## Excess chemical potential of a model of liquid nitrogen

**Lecturer:** Here is the problem. Model nitrogen as classical, structureless particles of mass $m$ = 28 amu at $T$ = 77 K. Liquid and vapour coexist at zero external potential, with assumed number densities $\rho_l$ = 17 nm⁻³ and $\rho_v$ = 0.1 nm⁻³. For densities up to $\rho_v$, assume the excess free energy $F_{\rm ex}=k_BT\,B\int\rho^2\,d^3r$, with an assumed $B$ = −0.4 nm³. Find:

1. the liquid's one-body direct correlation function $c^{(1)}$ and excess chemical potential;
2. the mean Boltzmann factor of a test particle inserted into the liquid;
3. the common chemical potential $\mu$, and the vapour density in a region where the external potential is $V_0$ = 5 meV.

**Student:** You haven't given me the forces in the liquid. How can densities replace them?

**Lecturer:** Through the equilibrium condition. Take a finite volume, a finite external potential $V(\mathbf r)$, and a symmetric interaction energy $U_N$, with $U_0=U_1=0$, for which the sum below converges. Define $\beta=1/k_BT$, $\Lambda=h/\sqrt{2\pi mk_BT}$ and $u(\mathbf r)=\mu-V(\mathbf r)$. Then

$$\Xi=\sum_{N=0}^\infty\frac{1}{N!\,\Lambda^{3N}}\int d^{3N}r\;e^{\beta\sum_i u(\mathbf r_i)-\beta U_N},\qquad \Omega=-k_BT\ln\Xi .$$

Differentiation gives $\delta\Omega/\delta u(\mathbf r)=-\langle\sum_i\delta(\mathbf r-\mathbf r_i)\rangle=-\rho(\mathbf r)$. Now change variables from $u$ to $\rho$ by the Legendre transform

$$F[\rho]=\Omega+\int\rho\,u\,d^3r .$$

**Student:** That is ambiguous if two different functions $u$ produce the same density.

**Lecturer:** Suppose they differ by $w(\mathbf r)$, and join them by the path $u+sw$. Along it,

$$\frac{d}{ds}\int\rho\,w\,d^3r=\beta\,\mathrm{Var}\Big(\sum_i w(\mathbf r_i)\Big).$$

The sum is zero for $N=0$ and $w(\mathbf r_1)$ for $N=1$, so its variance is positive for nonzero $w$. The integral therefore increases strictly, and the two densities differ. Thus $F$ is well defined on the densities generated by some $u$.

When we vary $F$, the term $\delta\Omega$ cancels $\int\rho\,\delta u\,d^3r$, leaving the Euler–Lagrange equation

$$\frac{\delta F}{\delta\rho(\mathbf r)}=\mu-V(\mathbf r).$$

**Student:** But I still don't know $F$.

**Lecturer:** Split off the ideal part. For $U_N=0$ the series sums to $\ln\Xi=\Lambda^{-3}\int e^{\beta u}d^3r$. Hence $\rho=\Lambda^{-3}e^{\beta u}$, and the transform gives

$$F_{\rm id}=k_BT\int\rho\,[\ln(\rho\Lambda^3)-1]\,d^3r .$$

Define $F_{\rm ex}=F-F_{\rm id}$ and the dimensionless function $c^{(1)}(\mathbf r)=-\beta\,\delta F_{\rm ex}/\delta\rho(\mathbf r)$. The Euler–Lagrange equation becomes $\ln(\rho\Lambda^3)-c^{(1)}=\beta u$, or

$$\rho(\mathbf r)=\Lambda^{-3}\exp\!\big[\beta(\mu-V(\mathbf r))+c^{(1)}(\mathbf r)\big].\tag{1}$$

**Student:** You have just renamed the unknown. What connects $c^{(1)}$ to the forces?

**Lecturer:** Calculate $\rho(\mathbf r)$ directly from $\Xi$. Any of the $N$ particles can sit at $\mathbf r$, which turns $1/N!$ into $1/(N-1)!$. That particle contributes $\Lambda^{-3}e^{\beta u(\mathbf r)}$. Write $U_N=U_{N-1}+\Phi(\mathbf r)$, where $\Phi$ is its interaction energy with the others. The remaining sum over $N-1$, divided by $\Xi$, is a grand canonical average:

$$\rho(\mathbf r)=\Lambda^{-3}e^{\beta u(\mathbf r)}\big\langle e^{-\beta\Phi(\mathbf r)}\big\rangle .$$

Comparison with (1) gives the potential distribution form

$$c^{(1)}(\mathbf r)=\ln\big\langle e^{-\beta\Phi(\mathbf r)}\big\rangle .\tag{2}$$

The weights in this average contain $U_{N-1}$ without $\Phi$, so the fluid is sampled undisturbed by the test particle.

**Student:** And where do the two densities enter?

**Lecturer:** Take each phase as uniform, in the large-volume limit, with $V=0$. Define $\mu_{\rm ex}=\mu-k_BT\ln(\rho\Lambda^3)$. Equation (1) then says $c^{(1)}=-\beta\mu_{\rm ex}$. Coexisting phases share $\mu$ and $T$, so dividing (1) for the liquid by (1) for the vapour removes both $\mu$ and $\Lambda$:

$$c^{(1)}_l=c^{(1)}_v+\ln\frac{\rho_l}{\rho_v}.$$

**Student:** That fixes a difference. I need $c^{(1)}_v$ as well.

**Lecturer:** Differentiating the assumed vapour functional gives $c^{(1)}=-2B\rho$, so $c^{(1)}_v$ = 0.0800. The logarithm is 5.136, and $k_BT$ = 6.635 meV. For the model liquid, therefore, $c^{(1)}_l$ = 5.216 and

$\mu_{{\rm ex},l}=-k_BT\,c^{(1)}_l$ = −34.6 meV, or −3.34 kJ/mol.

Setting $B=0$ would give −34.1 meV instead.

For part 2, equation (2) gives $\langle e^{-\beta\Phi}\rangle=e^{c^{(1)}_l}$ = 184.

**Student:** Greater than one? An insertion onto a hard core contributes zero.

**Lecturer:** But an insertion with $\Phi<0$ contributes more than one. The mean equals $e^{-\beta\mu_{{\rm ex},l}}$, so some insertions must have $\Phi\le\mu_{{\rm ex},l}<0$. Otherwise every term would lie below the mean. The assumed data thus require attractive interactions.

**Student:** For part 3, $\Lambda$ no longer cancels from $\mu$.

**Lecturer:** Right. With $\Lambda$ = 0.0376 nm, the vapour has $\ln(\rho_v\Lambda^3)$ = −12.14, so

$\mu=k_BT\,[\ln(\rho_v\Lambda^3)-c^{(1)}_v]$ = −81.1 meV.

**Student:** Then in the potential I multiply $\rho_v$ by $e^{-\beta V_0}$ and get 0.0471 nm⁻³.

**Lecturer:** That holds $c^{(1)}$ fixed, although it depends on the density. Put $y=\rho/\rho_v$ and divide (1) in that region by (1) in the bulk vapour:

$$\ln y+2B\rho_v\,(y-1)=-\beta V_0 .$$

Since $2|B|\rho_v<1$, the left side rises monotonically from $-\infty$ to zero on $0<y\le1$, so there is one root in that interval. With $\beta V_0$ = 0.754, it is $y$ = 0.450, giving $\rho$ = 0.0450 nm⁻³. This lies below your value because, with $B<0$, lowering the density also lowers $c^{(1)}$.

Compare the full density with your estimate $\rho_v e^{-\beta V_0}$: the plot shows their ratio against $V_0$, at fixed $T$ = 77 K, $\rho_v$ = 0.1 nm⁻³ and $B$ = −0.4 nm³. Holding $c^{(1)}$ fixed would make it one everywhere, but it has fallen to 0.957 at the 5 meV of part 3. As the region empties, $c^{(1)}$ goes to zero there and the ratio levels off toward $e^{2B\rho_v}$ = 0.923.

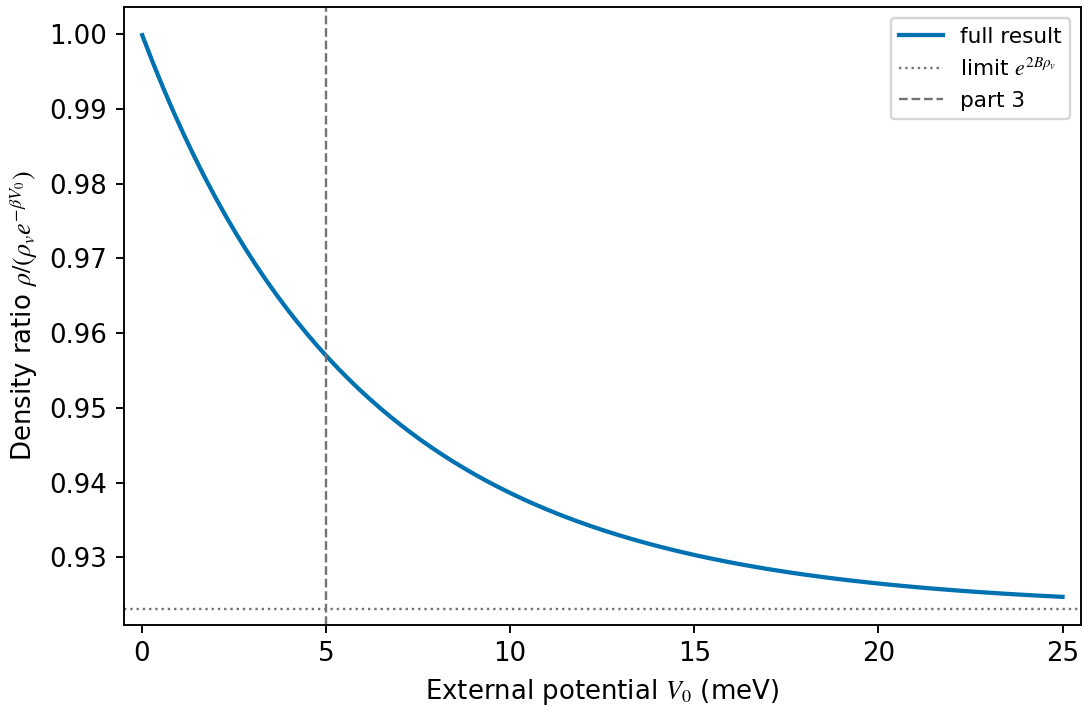

